# How does the largest charge a proton can leave in a 10 µm SiC layer respond to changes in the layer, the beam or the ion?

## Question

I want the worst-case charge that one proton generates in a 4H-SiC epitaxial layer of thickness $t$ = 10 µm, entering along the normal. I assume a power law for the residual range, $R=aE^p$ with $p>1$, and a fixed mean energy $w$ per electron–hole pair. My first guess is stopping power times thickness, which would make the charge proportional to the thickness. But the stopping power changes along the track, and "worst case" means that the proton's energy is itself to be chosen.

What is the largest charge? And which way, and how far, does the charge move if I make one of these changes at a time?

1. I double or halve the thickness.
2. I set the proton energy below or above the worst-case value.
3. I tilt the beam.
4. I put a cover on the layer.
5. I make the medium stop protons more strongly.
6. I replace the proton by a deuteron or an alpha particle.
7. I narrow the band gap.
8. I steepen the range law.

For each I would like an argument for the sign and rough size first, and then the calculation.

## Answer

The largest charge comes from the proton that stops just at the exit face. It equals $(e/w)(t/a)^{1/p}$, so it grows more slowly than the thickness. I derive this first, together with a pair of bounds from which the responses can be predicted.

### Premises and conventions

- The ion moves on a straight line and loses its kinetic energy $E$ continuously, without fluctuations and without nuclear reactions. Its residual range, the distance it has still to travel, is $R=aE^p$ from the entry energy down to zero, with constant $a$ and constant $p>1$.
- Energy lost in the layer stays there and creates pairs at a mean cost $w$, the same for every ion and energy. A deposit $\Delta E$ gives $Q=e\,\Delta E/w$, where $e$ is the elementary charge. Thus $Q$ is the magnitude of the generated charge of either sign, before any recombination or multiplication.
- The layer has parallel faces and is unbounded sideways. A line at angle $\theta$ to the normal has length $L=t/\cos\theta$ between the faces.

For numbers I write the range law as $R=R_1(E/E_1)^p$, so that $a=R_1/E_1^p$. At the reference energy $E_1$ = 1 MeV I assume a range $R_1$ = 11 µm, and I assume the exponent $p$ = 1.6. The band gap of 4H-SiC is $E_g$ = 3.26 eV (compiled value, Deguchi 2016). With an assumed ratio $w/E_g$ = 2.5, the pair energy is $w$ = 8.15 eV. Every energy and charge below rests on these assumed parameters and belongs to this model layer.

### The largest deposit

Each step $dx$ along the track shortens the residual range by $dx$. The stopping power is therefore

$$S=-\frac{dE}{dx}=\left(\frac{dR}{dE}\right)^{-1}=\frac{E^{1-p}}{pa}=\frac{E}{pR}.\tag{1}$$

Since $p>1$, the ion loses more energy per unit length the slower it is.

Let $G(r)=(r/a)^{1/p}$ be the energy of an ion whose residual range is $r$. Its derivatives are

$$G'(r)=\frac{G(r)}{pr},\qquad G''(r)=\frac{1-p}{p^2}\,\frac{G(r)}{r^2}<0 .$$

An ion that enters with energy $E_0$ has the range $R_0=aE_0^p$. If $R_0\le L$, it stops inside and leaves all its energy. If $R_0>L$, it exits with residual range $R_0-L$ and carries away $G(R_0-L)$. Hence

$$\Delta E=\begin{cases}G(R_0), & R_0\le L,\\ G(R_0)-G(R_0-L), & R_0>L.\end{cases}\tag{2}$$

The first branch rises with $R_0$. The second has the slope $G'(R_0)-G'(R_0-L)$, which is negative because $G'$ is a decreasing function. The branches join continuously at $R_0=L$, so the maximum lies there:

$$E_{\max}=\left(\frac{L}{a}\right)^{1/p},\qquad Q_{\max}=\frac{e}{w}\left(\frac{L}{a}\right)^{1/p}.\tag{3}$$

The energy $E_{\max}$ is both the largest deposit and the entry energy that produces it. I call the corresponding track the worst-case track.

For the model layer at normal incidence, $L=t$ and $E_{\max}$ = 0.942 MeV. This creates 1.16 × 10⁵ pairs, a charge $Q_{\max}$ = 18.5 fC. From here on, $E_{\max}$ and $Q_{\max}$ denote these baseline values, and a prime marks a quantity after a change.

The mean stopping power along the worst-case track is $E_{\max}/t$ = 94.2 keV/µm. By (1), the stopping power at its entry point is $E_{\max}/(pt)$ = 58.9 keV/µm. Your guess, evaluated with the stopping power at entry, therefore falls short of the true deposit by the factor $p$.

### Bounds for predicting the response

The worst-case track is the final stretch of the ion's range. Changing the path from $t$ to $kt$ leaves the stopping end as it is and adds or removes track at the entry end. Let $F(k)$ be the factor by which the largest deposit changes.

If $k>1$, the added length is $(k-1)t$. The ion is faster there than anywhere on the old track, so it loses less than $E_{\max}/(pt)$ per unit length. The fractional gain is positive and smaller than $(k-1)/p$.

If $k<1$, the removed length is $(1-k)t$. The ion was losing more than $E_{\max}/(pt)$ per unit length there, so the fractional loss exceeds $(1-k)/p$. The part that remains has the highest stopping power and keeps more than the fraction $k$ of the energy.

Both cases are contained in

$$\min(1,k)<F(k)<1+\frac{k-1}{p}\qquad(k\ne1).\tag{4}$$

The calculation to set against these bounds follows from (3). At fixed $p$,

$$F(k)=k^{1/p},\qquad \frac{Q'_{\max}}{Q_{\max}}=\frac{w}{w'}\left(\frac{L'}{t}\,\frac{a}{a'}\right)^{1/p}.\tag{5}$$

### 1. Doubling or halving the thickness

**Reasoning.** Doubling adds a stretch of weakly ionising track in front of the old one. The charge rises, and by (4) with $k=2$ the gain is less than $1/p$, or 62.5%. Halving removes the weaker half of the track. The charge falls by more than $1/(2p)$, or 31.2%, and by less than one half.

**Calculation.** For the doubled layer, (5) gives the factor $2^{1/p}$ = 1.54. That is a gain of 54.2%, to 28.6 fC, and the proton must now enter with 1.45 MeV. For the halved layer the factor is $2^{-1/p}$ = 0.648, a loss of 35.2%, to 12.0 fC.

To halve the worst-case charge you need $k^{1/p}=1/2$, that is $k=2^{-p}$. The layer must be thinned to 3.30 µm.

### 2. Missing the worst-case energy

**Reasoning.** The baseline is a maximum, so a shift of the beam energy in either direction lowers the charge. Take a fractional shift $\delta$ = 10%.

A proton with energy $(1-\delta)E_{\max}$ stops inside the layer and leaves everything it has. The fractional loss is $\delta$.

A proton with energy $(1+\delta)E_{\max}$ brings in an extra $\delta E_{\max}$, but the end of its track now lies beyond the exit face. Because $(1+\delta)^p>1+p\delta$, the length outside exceeds $p\delta t$. That length carries away more than $(p\delta)^{1/p}E_{\max}$. The net fractional loss therefore exceeds $(p\delta)^{1/p}-\delta$, which is 21.8%. An overshoot of this size costs more than the equal undershoot.

**Calculation.** With $u=E_0/E_{\max}$ the entry range is $R_0=u^pt$, and (2) becomes

$$\frac{Q}{Q_{\max}}=\begin{cases}u, & u\le1,\\ u-(u^p-1)^{1/p}, & u>1.\end{cases}\tag{6}$$

The undershoot gives 16.7 fC. The overshoot gives 14.4 fC, a loss of 22.4%, more than twice the loss from the undershoot. As $\delta\to0$, the ratio $(p\delta)^{1/p}/\delta$ grows without bound. The peak is thus a cusp, with a finite slope on its low-energy side and a vertical tangent on its high-energy side.

Now take a much faster proton, with $E_0$ = 10 MeV and a range of 438 µm. Expanding (6) for $u^p\gg1$ gives $Q/Q_{\max}\simeq u^{1-p}/p$, which by (1) is $S(E_0)\,t/E_{\max}$. This is your guess, recovered as the limit in which the range far exceeds the thickness. It gives 0.1515, against 0.1521 from (6). The fast proton leaves 2.82 fC, less than a sixth of the worst case, although it carries more than ten times the energy.

How does the charge depend on the entry energy, and where does your guess hold? The plot shows $Q$ from (2) at normal incidence for the model layer of $t$ = 10 µm and for the doubled and halved layers, all with $p$ = 1.6 and $w$ = 8.15 eV, together with the guess $eS(E_0)t/w$ for the model layer. The three layers follow one rising curve, each leaving it at a cusp where the proton stops at its exit face; above $E_{\max}$ the guess is too low, but it approaches the curve of the model layer as the energy grows.

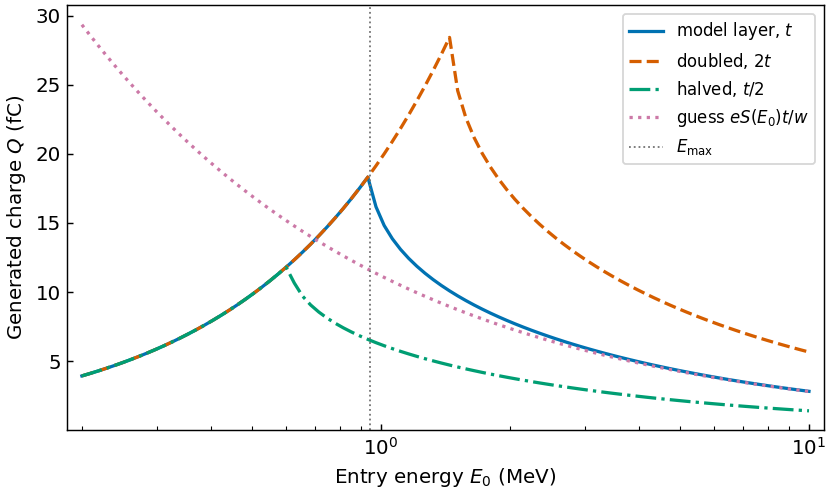

### 3. Tilting the beam

**Reasoning.** At $\theta=\pi/3$ the path is $2t$. The response depends on whether the energy is chosen anew or held fixed.

If the energy is chosen anew, the tilt acts as a doubling of the thickness, and the largest charge rises by less than the fraction $1/p$.

If the energy is held at the old $E_{\max}$, the proton still stops after a distance $t$, now halfway through the depth of the layer. It leaves all its energy as before, and the charge does not change.

If the energy is held at 10 MeV, the proton crosses the whole doubled path. It is slower on the second half than on the first and loses more there, so the charge should rise by a factor a little above 2.

**Calculation.** By (5) the worst case scales as

$$\frac{Q'_{\max}}{Q_{\max}}=(\cos\theta)^{-1/p},$$

which is 1.54 at $\theta=\pi/3$. At the old $E_{\max}$, the first branch of (2) applies with and without the tilt, and the factor is 1. For the fast proton the second branch applies in both cases:

$$\frac{Q'}{Q}=\frac{1-(1-2t/R_0)^{1/p}}{1-(1-t/R_0)^{1/p}} .$$

This factor is 2.009. The fast proton responds more strongly to the tilt than the worst case does, but its charge of 5.66 fC stays below the tilted maximum of 28.6 fC.

### 4. Adding a cover

Let the cover shorten the residual range of each proton, measured in the layer material, by the same length $d$ = 4 µm. Charge generated in the cover is not counted.

**Reasoning.** Every entry energy at the top of the layer can still be reached by a suitable beam energy, so the largest charge is unchanged. The beam energy needed for it rises, because the proton must travel $t+d$. By (4), it rises by less than $d/(pt)$, or 25%.

If the beam is instead held at the old $E_{\max}$, the proton reaches the layer with a range $t-d$ and stops inside. Its track is the worst-case track of a layer of thickness $t-d$. By (4), the charge falls by between 25% and 40%.

For a beam that still reaches the exit face with the cover in place, the sign is reversed. The cover slows the proton, which raises its stopping power all along the path and increases the charge.

**Calculation.** The worst-case beam energy becomes

$$E_{\text{beam}}=\left(\frac{t+d}{a}\right)^{1/p}=\left(1+\frac dt\right)^{1/p}E_{\max},$$

which is 1.16 MeV, a rise of 23.4%. The charge at this energy is again 18.5 fC.

With the beam held at $E_{\max}$, the charge is multiplied by $(1-d/t)^{1/p}$. It falls by 27.3%, to 13.5 fC.

With the beam held at $E_{\text{beam}}$, the bare layer receives the fraction $(1+d/t)^{1/p}-(d/t)^{1/p}$ of $Q_{\max}$, or 12.4 fC. Adding the cover raises this to $Q_{\max}$, a gain of 49.2%.

### 5. A medium that stops more strongly

Multiply the stopping power at every energy by $s$ = 1.1, and keep $w$ fixed.

**Reasoning.** A thickness $t$ of the new medium takes as much energy from a proton as a thickness $st$ of the old one. The largest charge rises, but by less than the 10% rise in stopping power, because the worst-case proton must now enter faster. The bound from (4) is $(s-1)/p$, or 6.25%.

**Calculation.** The range is $R=\int_0^E dE'/S(E')$, so $a'=a/s$. Equation (5) gives the factor $s^{1/p}$. The gain is 6.14%, and the charge is 19.7 fC.

### 6. A deuteron or an alpha particle

This change needs a further premise. Let the ion be nonrelativistic, let it keep a fixed charge $ze$ along its whole track, and let its stopping power be $z^2$ times a function of speed that is the same for all ions. Write $\mu$ for its mass divided by the proton mass.

A deuteron of mass 2.0136 amu has $z=1$ and $\mu$ = 1.999. An alpha particle of mass 4.0015 amu has $z=2$ and $\mu$ = 3.973.

**Reasoning.** At a given speed the ion has $\mu$ times the proton's energy and spends it $z^2$ times as fast. Its range is therefore $\mu/z^2$ times the proton's. The ion that stops in a length $t$ enters at the speed of a proton that stops in $z^2t/\mu$, and it carries $\mu$ times that proton's energy. The largest deposit changes by the factor $\mu F(z^2/\mu)$.

For the deuteron, (4) with $k=1/\mu$ puts this factor between 1 and $\mu-(\mu-1)/p$ = 1.37. The charge rises even though the stopping power at a given speed is unchanged, because the deuteron crosses the layer more slowly.

For the alpha particle, $z^2/\mu$ = 1.007 is close to 1. The worst-case alpha particle enters at nearly the speed of the worst-case proton, so the factor should be close to $\mu$, about 4.

**Calculation.** The premise reads $S_{\text{ion}}(E)=z^2S(E/\mu)$. Integrating its reciprocal gives

$$R_{\text{ion}}=\frac{\mu}{z^2}\,a\left(\frac{E}{\mu}\right)^p,\qquad a'=\frac{a\,\mu^{1-p}}{z^2}.$$

The exponent is unchanged, so (5) applies:

$$\frac{Q'_{\max}}{Q_{\max}}=\mu^{1-1/p}\,z^{2/p}.\tag{7}$$

For the deuteron the factor is 1.30, giving 24.0 fC at an entry energy of 1.22 MeV. For the alpha particle it is 3.99, giving 73.9 fC at 3.76 MeV.

### 7. A narrower band gap

Reduce the gap by the fraction $\eta$ = 5%, keeping the ratio $w/E_g$ and the range law fixed.

**Reasoning.** The track and the deposited energy stay as they are, and each pair costs less. The charge rises by about $\eta$. The response is not reduced by the factor $1/p$, because $w$ enters after the deposit has been determined.

**Calculation.** With $w'=(1-\eta)w$, equation (5) gives the factor $1/(1-\eta)$. The gain is 5.26%, and the charge is 19.5 fC. To cancel this gain by thinning the layer you need $k^{1/p}=1-\eta$. The thickness must fall by 7.88%, a larger fraction than the change in the gap.

### 8. A steeper range law

The dimensions of $a$ depend on $p$, so a change of exponent needs a statement of what is held fixed. I keep the range $R_1$ at the reference energy $E_1$, and raise the exponent to an assumed $p'$ = 1.8.

**Reasoning.** The range curve pivots about the point $(E_1,R_1)$. Ranges become shorter below $E_1$ and longer above it. The model layer has $t<R_1$, so its worst-case proton lies below the pivot. That proton now stops short of the exit face, more energy is needed to reach the face, and the largest charge rises. The effect should be small, because $t$ is close to $R_1$. The doubled layer has $2t>R_1$, so there the sign is reversed.

For the size, write (3) at normal incidence as $E_{\max}=E_1(t/R_1)^{1/p}$ and differentiate:

$$\frac{\partial\ln E_{\max}}{\partial p}=-\frac{1}{p^2}\ln\frac{t}{R_1}.$$

To first order in $p'-p$, this predicts a gain of 0.74% for the model layer and a loss of 4.7% for the doubled one.

**Calculation.** The ratio of the two maxima is

$$\frac{Q'_{\max}}{Q_{\max}}=\left(\frac{t}{R_1}\right)^{1/p'-1/p}.$$

It gives a gain of 0.66% for the model layer. With $2t$ in place of $t$, it gives a loss of 4.1%. At $t=R_1$ the largest charge is independent of the exponent.

### The changes together

At fixed $p$, the changes of thickness, angle, medium, ion and pair energy act on separate factors of (5). They combine as

$$\frac{Q'_{\max}}{Q_{\max}}=\frac{w}{w'}\;\mu^{1-1/p}\left(\frac{z^2\,s\,t'}{t\cos\theta}\right)^{1/p}.$$

The table lists the single changes for the model layer, with the beam energy chosen in each row to give the largest charge.

| Change | Beam energy (MeV) | Largest charge (fC) | Response |
|---|---|---|---|
| Baseline | 0.942 | 18.5 | reference |
| Thickness doubled | 1.45 | 28.6 | +54.2% |
| Thickness halved | 0.611 | 12.0 | −35.2% |
| Tilt of $\pi/3$ | 1.45 | 28.6 | +54.2% |
| Cover of 4 µm | 1.16 | 18.5 | 0 |
| Stopping power up 10% | 1 | 19.7 | +6.14% |
| Deuteron | 1.22 | 24.0 | +29.7% |
| Alpha particle | 3.76 | 73.9 | +299% |
| Gap down 5% | 0.942 | 19.5 | +5.26% |
| Exponent raised to 1.8 | 0.948 | 18.6 | +0.664% |